Question

In the U(2) vibron model, the chain U(2) ⊃ O(2) with H = −Am² gives the Morse spectrum. This Hamiltonian gives both kinds of boson the same one-body energy. What happens if their energies differ, and how large is the effect for a diatomic such as the process gas Cl₂?

Answer

For a sufficiently small energy difference, the spacings between levels with |m| ≥ 3 change at second order in that difference, and, for a total boson number N ≥ 9, no refit of the Morse constants absorbs the change.

Where the assumption enters

Take boson operators s and t, a fixed number N = s†s + t†t, the O(2) generator m = s†t + t†s, and A > 0. Energies are in wavenumbers. The canonical transformation a = (s + t)/√2, b = (s − t)/√2 gives m = a†a − b†b = N − 2v, with v = b†b.

Equal one-body energies add a constant times N to H, so v is conserved. Then

E(v) − E(0) = 4v(N − v)A.

The Morse terms ωₑ(v + ½) − ωₑxₑ(v + ½)² give the same differences when A = ωₑxₑ/4 and N = ωₑ/(ωₑxₑ) − 1. The states ±m are degenerate, and each pair counts as one bound Morse level, with m > 0 and v < N/2.

Dropping it

Give the t boson an extra energy ε:

H = −Am² + ε t†t,
t†t = N/2 − (a†b + b†a)/2.

The diagonal term εN/2 is common to all levels. The remaining term changes v by one:

⟨v + 1|t†t|v⟩ = −½√[(v + 1)(N − v)].

Connecting m to −m takes m such steps, so for m ≥ 3 the pair stays degenerate through second order. Take m ≥ 3 and |ε|(N + 1) ≪ ωₑxₑ(m − 1), so that the couplings are small against the gaps to the neighbouring levels and ordinary perturbation theory applies. Level v lies ωₑxₑ(m + 1) above level v − 1 and ωₑxₑ(m − 1) below level v + 1. Hence

E⁽²⁾(v) = [ε²/(4ωₑxₑ)]·[v(N − v + 1)/(m + 1) − (v + 1)(N − v)/(m − 1)].

Substituting v = (N − m)/2 reduces this to

E⁽²⁾(v) = −[ε²/(8ωₑxₑ)]·[1 + (N + 1)²/(m² − 1)].

The first correction to E(v) − E(0) is therefore

δ(v) = −[ε²(N + 1)²/(8ωₑxₑ)]·[1/(m² − 1) − 1/(N² − 1)].

For v ≥ 1 it is negative for either sign of ε, and its magnitude grows with v.

A Morse spectrum is quadratic in v, so its third difference vanishes. Here, for N ≥ 9 and to order ε²,

E(3) − 3E(2) + 3E(1) − E(0) = −6ε²(N + 1)/[A(N − 1)(N − 3)(N − 5)(N − 7)].

This is nonzero, so the corrected levels fit no Morse spectrum.

How large it is

Let a model diatomic stand in for Cl₂, with assumed values ωₑ = 560 cm⁻¹, ωₑxₑ = 4 cm⁻¹ and ε = 10 cm⁻¹. The results belong to this model, which has A = 1 cm⁻¹ and N = 139. The sufficient condition on ε above is not met here, so δ is checked against the last column, the change in E(v) − E(0) found by diagonalising H numerically and taking the lower member of each pair. Energies are in cm⁻¹.

v | Morse E(v) − E(0) | δ(v) | diagonalisation
1 | 552 | −0.09324 | −0.09325
10 | 5160 | −1.155 | −1.155
30 | 13080 | −6.645 | −6.652
50 | 17800 | −37.13 | −37.76

The third difference above is −2.53 × 10⁻⁴ cm⁻¹. The correction δ lowers the fundamental by 0.017% and the excitation energy of v = 50 by 0.21%. At that level, all higher orders together amount to 1.7% of δ.

The check of δ against diagonalisation is extended to more levels in the plot, which shows the lowering of E(v) − E(0) on a logarithmic axis for ωₑ = 560 cm⁻¹, ωₑxₑ = 4 cm⁻¹ and ε = 10 cm⁻¹. The lowering grows by more than two orders of magnitude between v = 1 and v = 50. The second-order curve −δ(v) follows the numerical points closely and falls slightly below them only at the highest levels shown, where the gaps between neighbouring levels are smallest.

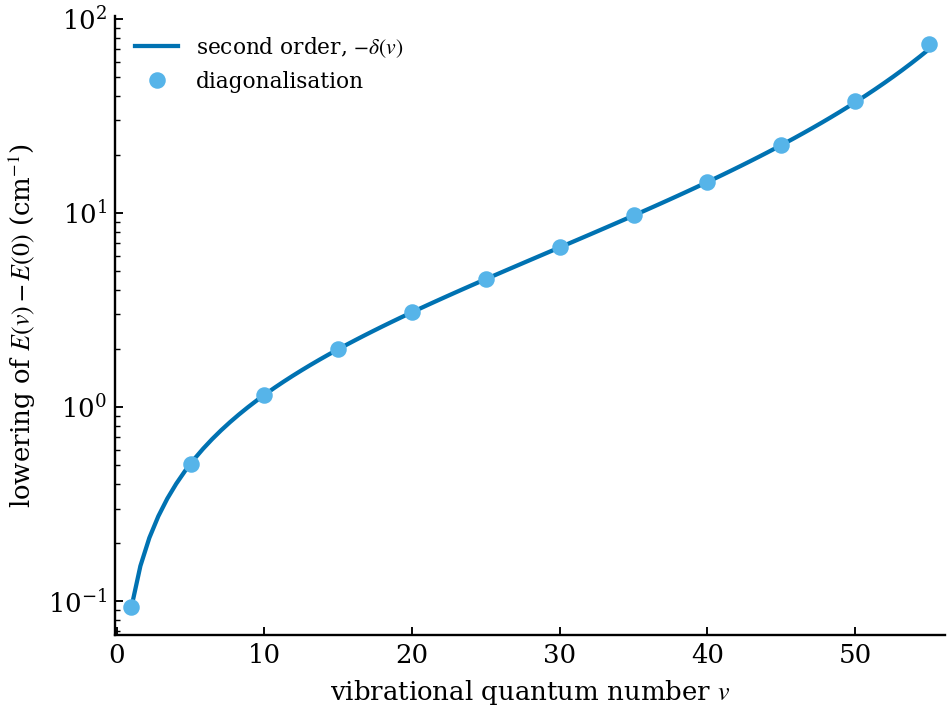

